## Grahame equation, contact theorem and diffuse-layer capacitance

### Premises and conventions

A planar conducting electrode fills the half-space $x<0$, and an electrolyte at rest fills $x>0$. SI units are used. The electrode carries the charge $\sigma$ per unit area on its surface. The mean electrostatic potential $\phi(x)$ is measured from the bulk of the solution, and $\phi_0=\phi(0)$. Valences $z_i$ carry their sign, $e$ is the positive elementary charge, and $n_i^{b}$ is the bulk number density of species $i$. The derivation rests on five premises.

1. The system is in equilibrium at temperature $T$. No charge passes between electrode and solution.
2. The solvent is a linear dielectric of uniform relative permittivity $\varepsilon$, right up to $x=0$.
3. Ions are points whose closest approach is $x=0$. They interact with the surface through the mean potential and are not otherwise adsorbed.
4. Each species follows the Boltzmann distribution in the mean potential,
$$n_i(x)=n_i^{b}\exp\!\left[-\frac{z_i e\phi(x)}{k_BT}\right]. \tag{1}$$
5. The bulk contains ions and is neutral, $\sum_i z_i n_i^{b}=0$. Both $\phi$ and $\phi'$ vanish as $x\to\infty$.

The charge density in the solution is $\rho=\sum_i z_i e n_i$. Poisson's equation with (1) is the Poisson–Boltzmann equation,
$$\varepsilon\varepsilon_0\,\phi''=-\rho=-\sum_i z_i e\,n_i^{b}\exp\!\left[-\frac{z_i e\phi}{k_BT}\right]. \tag{2}$$

The field inside the conductor is zero. Gauss's law applied to a thin box around the surface then gives the boundary condition
$$-\varepsilon\varepsilon_0\,\phi'(0)=\sigma. \tag{3}$$

Integrating (2) over the solution gives $\int_0^\infty\rho\,dx=\varepsilon\varepsilon_0\phi'(0)=-\sigma$, so the diffuse layer balances the electrode charge.

### The first integral

Multiply (2) by $\phi'$. The left side becomes a total derivative,
$$\varepsilon\varepsilon_0\,\phi'\phi''=\frac{d}{dx}\left[\frac{\varepsilon\varepsilon_0}{2}(\phi')^2\right].$$

For the right side, differentiate (1) by the chain rule:
$$k_BT\,\frac{dn_i}{dx}=-z_i e\,n_i\,\phi'. \tag{4}$$

Summed over species, this reads $k_BT\,\frac{d}{dx}\sum_i n_i=-\rho\phi'$. Hence
$$\frac{d}{dx}\left[\frac{\varepsilon\varepsilon_0}{2}(\phi')^2\right]=k_BT\,\frac{d}{dx}\sum_i n_i(x).$$

Integrate from $x$ to infinity. There $\phi'\to0$ and $n_i\to n_i^{b}$, so
$$\frac{\varepsilon\varepsilon_0}{2}(\phi')^2=k_BT\sum_i\left[n_i(x)-n_i^{b}\right]. \tag{5}$$

Equation (5) is a force balance. Equation (4) equates the gradient of the ideal ionic pressure $k_BT\sum_i n_i$ to the electric force density $\rho E$, with $E=-\phi'$. The integrated statement is that
$$k_BT\sum_i n_i(x)-\frac{\varepsilon\varepsilon_0}{2}E(x)^2$$
has the same value at every $x$, namely the bulk ionic pressure $k_BT\sum_i n_i^{b}$.

### Contact theorem and Grahame equation

Set $x=0$ in (5) and replace $\phi'(0)$ by $-\sigma/(\varepsilon\varepsilon_0)$ from (3):
$$\sum_i n_i(0)-\sum_i n_i^{b}=\frac{\sigma^2}{2\varepsilon\varepsilon_0k_BT}. \tag{6}$$

This is the contact theorem for the stated model. The total ion density at contact exceeds its bulk value by an amount fixed by $\sigma^2$, $\varepsilon$ and $T$. The valences and the bulk composition do not enter this excess.

Inserting (1) at $x=0$ gives the Grahame equation,
$$\sigma^2=2\varepsilon\varepsilon_0k_BT\sum_i n_i^{b}\left[\exp\!\left(-\frac{z_i e\phi_0}{k_BT}\right)-1\right]. \tag{7}$$

**Sign of the root.** Let
$$G(\phi)=\sum_i n_i^{b}\left[\exp\!\left(-\frac{z_i e\phi}{k_BT}\right)-1\right].$$
Then $G(0)=0$, and neutrality gives $G'(0)=0$. The second derivative,
$$G''(\phi)=\left(\frac{e}{k_BT}\right)^2\sum_i z_i^2n_i^{b}\exp\!\left(-\frac{z_i e\phi}{k_BT}\right),$$
is positive, so $G$ is strictly convex and $G(\phi)>0$ for every $\phi\neq0$.

Suppose $\phi_0\neq0$. If $\phi$ vanished at some finite $x$, then (5) would make $\phi'$ vanish there too. The function $\phi\equiv0$ solves (2) with these same data, and the uniqueness theorem for ordinary differential equations would force $\phi\equiv0$, contrary to $\phi_0\neq0$. So $\phi$ keeps the sign of $\phi_0$. By (5) and $G>0$, $\phi'$ has no zero either and keeps one sign. Since $\phi$ tends to zero at infinity, $\phi'$ has the sign opposite to $\phi_0$. Equation (3) then shows that $\sigma$ has the sign of $\phi_0$:
$$\sigma=\operatorname{sgn}(\phi_0)\sqrt{2\varepsilon\varepsilon_0k_BT\,G(\phi_0)}. \tag{8}$$

### Differential capacitance for any composition

Define $C_d=d\sigma/d\phi_0$ at fixed temperature and bulk composition. Differentiating (7) gives
$$2\sigma\,C_d=2\varepsilon\varepsilon_0k_BT\sum_i n_i^{b}\left(-\frac{z_i e}{k_BT}\right)\exp\!\left(-\frac{z_i e\phi_0}{k_BT}\right)=-2\varepsilon\varepsilon_0\,\rho(0).$$

For $\phi_0\neq0$ this yields
$$C_d=-\frac{\varepsilon\varepsilon_0\,\rho(0)}{\sigma}. \tag{9}$$

At $\phi_0=0$ the quotient is undetermined, and the derivative follows from an expansion. With neutrality removing the linear term,
$$G(\phi_0)=\frac12\left(\frac{e\phi_0}{k_BT}\right)^2\sum_i z_i^2n_i^{b}+O(\phi_0^3).$$

Define the inverse Debye length $\kappa$ by
$$\kappa^2=\frac{e^2}{\varepsilon\varepsilon_0k_BT}\sum_i z_i^2n_i^{b}. \tag{10}$$

Equation (8) then gives $\sigma=\varepsilon\varepsilon_0\kappa\phi_0+O(\phi_0^2)$, so $C_d=\varepsilon\varepsilon_0\kappa$ at $\phi_0=0$.

### The symmetric salt

Let the salt have valences $+z$ and $-z$, with $z>0$, and bulk density $n_0$ of each ion. Write $u=ze\phi/(k_BT)$ and $u_0=u(0)$. The sum in (7) becomes
$$n_0\left(e^{-u_0}+e^{u_0}-2\right)=2n_0(\cosh u_0-1)=4n_0\sinh^2\frac{u_0}{2}.$$

Therefore $\sigma^2=8\varepsilon\varepsilon_0k_BTn_0\sinh^2(u_0/2)$. Since $\sigma$ and $\sinh(u_0/2)$ both have the sign of $\phi_0$,
$$\sigma=\sqrt{8\varepsilon\varepsilon_0k_BTn_0}\;\sinh\frac{ze\phi_0}{2k_BT}. \tag{11}$$

Differentiate with respect to $\phi_0$:
$$C_d=\sqrt{8\varepsilon\varepsilon_0k_BTn_0}\;\frac{ze}{2k_BT}\cosh\frac{ze\phi_0}{2k_BT}.$$

Here (10) reads $\kappa^2=2z^2e^2n_0/(\varepsilon\varepsilon_0k_BT)$. The prefactor is
$$\sqrt{\frac{2\varepsilon\varepsilon_0z^2e^2n_0}{k_BT}}=\varepsilon\varepsilon_0\kappa,$$
and so
$$C_d=\varepsilon\varepsilon_0\kappa\,\cosh\frac{ze\phi_0}{2k_BT}. \tag{12}$$

Eliminating $\phi_0$ between (11) and (12) with $\cosh^2-\sinh^2=1$ expresses the capacitance through the charge:
$$C_d=\sqrt{(\varepsilon\varepsilon_0\kappa)^2+\left(\frac{ze\sigma}{2k_BT}\right)^2}. \tag{13}$$

### Profile and number of counter-ions

The spatial extent of the dense region follows from the same first integral. For the symmetric salt, (5) becomes $(u')^2=4\kappa^2\sinh^2(u/2)$. Because $u'$ and $u$ have opposite signs,
$$u'=-2\kappa\sinh\frac u2. \tag{14}$$

Take $\phi_0>0$. Since $\frac{d}{du}\ln\tanh(u/4)=1/[2\sinh(u/2)]$, separation of variables gives
$$\tanh\frac{u(x)}4=\tanh\frac{u_0}4\;e^{-\kappa x}. \tag{15}$$

The profile offers a second route to (11). The electrode charge equals minus the charge in solution, so
$$\sigma=2zen_0\int_0^\infty\sinh u\,dx=\frac{2zen_0}{\kappa}\int_0^{u_0}\cosh\frac u2\,du=\frac{4zen_0}{\kappa}\sinh\frac{u_0}{2}.$$
Here (14) was used to replace $dx$, together with $\sinh u=2\sinh(u/2)\cosh(u/2)$. Substituting $\kappa$ reproduces (11).

The counter-ions are the anions, with density $n_-(x)=n_0e^{u(x)}$. Their number per unit area between $0$ and $t$ is
$$N_-(t)=n_0t+n_0\int_0^t(e^u-1)\,dx.$$

With $e^u-1=2e^{u/2}\sinh(u/2)$ and (14), the integral is elementary:
$$N_-(t)=n_0t+\frac{2n_0}{\kappa}\left[e^{u_0/2}-e^{u(t)/2}\right]. \tag{16}$$

### Illustration: a gold electrode in sodium fluoride solution

A planar gold contact film is represented by the ideal conductor of the premises. The solution is a model of aqueous NaF: fully dissociated, with $z=1$, concentration 1000 mol m⁻³ (1 mol per litre) and an assumed relative permittivity of 78. The temperature is 300 K, and the prescribed potential at the contact plane is $\phi_0=$ 0.12 V. The electrode is positive, so fluoride is the counter-ion.

**A close-packing density.** Crystalline NaF has the rock-salt structure, in which the fluoride ions form a face-centred cubic lattice with four ions per cubic cell of edge $a$. Their nearest distance is $d=a/\sqrt2$. Equal spheres of diameter $d$ on this lattice touch and are close packed, at the density
$$n_{cp}=\frac{\sqrt2}{d^3}=\frac4{a^3}. \tag{17}$$

The compiled lattice constant $a=$ 4.63 Å (300 K, listed by Wikipedia) gives $d=$ 0.327 nm and $n_{cp}=$ 40.3 nm⁻³. This density serves as the reference for the fluoride ions of the model.

**Where the contact density reaches it.** Setting $n_0e^{u_*}=n_{cp}$ gives the threshold potential
$$\phi_*=\frac{k_BT}{e}\ln\frac{n_{cp}}{n_0}.$$

At this potential the cation density at contact is $n_0^2/n_{cp}$. The contact theorem (6) then gives the threshold charge
$$\sigma_*^2=2\varepsilon\varepsilon_0k_BT\left(n_{cp}+\frac{n_0^2}{n_{cp}}-2n_0\right),\qquad \sigma_*=(n_{cp}-n_0)\sqrt{\frac{2\varepsilon\varepsilon_0k_BT}{n_{cp}}}.$$

The positive root applies because $n_{cp}>n_0$. The values are $n_0=$ 0.602 nm⁻³, $\phi_*=$ 0.109 V and $\sigma_*=$ 0.473 C m⁻². The prescribed potential lies above $\phi_*$.

**Results at the prescribed potential.** Equations (1), (6), (10), (11) and (12) give the following values for the model.

| Quantity | Value |
|---|---|
| Reduced potential $u_0$ | 4.64 |
| Debye length $1/\kappa$ | 0.304 nm |
| Electrode charge $\sigma$ | 0.592 C m⁻² |
| Fluoride density at contact | 62.5 nm⁻³ |
| Sodium density at contact | 0.00581 nm⁻³ |
| Excess ionic pressure at contact, $\sigma^2/(2\varepsilon\varepsilon_0)$ | 254 MPa |
| Capacitance at $\phi_0=0$, $\varepsilon\varepsilon_0\kappa$ | 2.27 F m⁻² |
| Capacitance $C_d$ at the prescribed $\phi_0$ | 11.7 F m⁻² |

The fluoride density at contact is 1.55 times the close-packing density $n_{cp}$.

**Local and mean density.** Close packing bounds the mean density of equal hard spheres in a large volume, by the theorem of Hales on the Kepler conjecture. The contact density is instead a local density of ion centres. The thickness of the layer in which $n_-(x)>n_{cp}$ follows from (15):
$$x_*=\frac1\kappa\ln\frac{\tanh(u_0/4)}{\tanh(u_*/4)},\qquad u_*=\ln\frac{n_{cp}}{n_0}.$$

It is $x_*=$ 0.0148 nm, less than the sphere diameter $d$. Equation (16) with $t=d$ gives a mean fluoride density $N_-(d)/d=$ 10.0 nm⁻³ over the first diameter, which is below $n_{cp}$.

The mean fluoride density falls below $n_{cp}$ farther from the contact plane than the local density does, but still within one sphere diameter $d$. The curves show the local density $n_-(x)$ and the mean $N_-(x)/x$ between the contact plane and $x$, on a logarithmic distance axis. The potential is held at $\phi_0=$ 0.12 V, the concentration at 1000 mol m⁻³, the temperature at 300 K and the relative permittivity at 78.

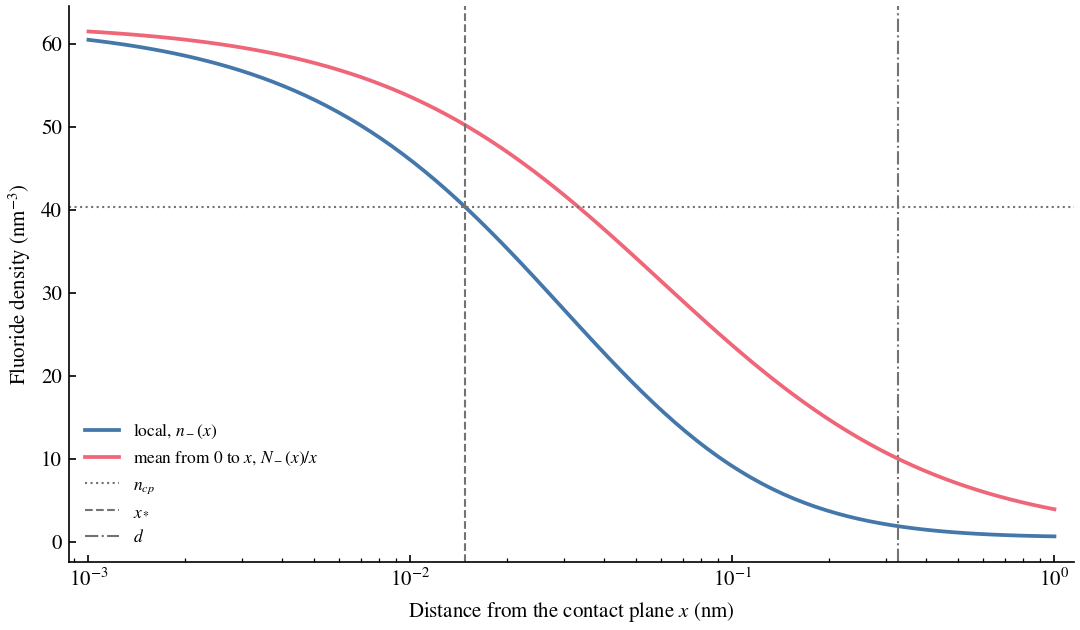

The point-ion contact density therefore exceeds the highest mean density that a large volume of such spheres can hold, while the mean over one diameter from the contact plane remains below that value.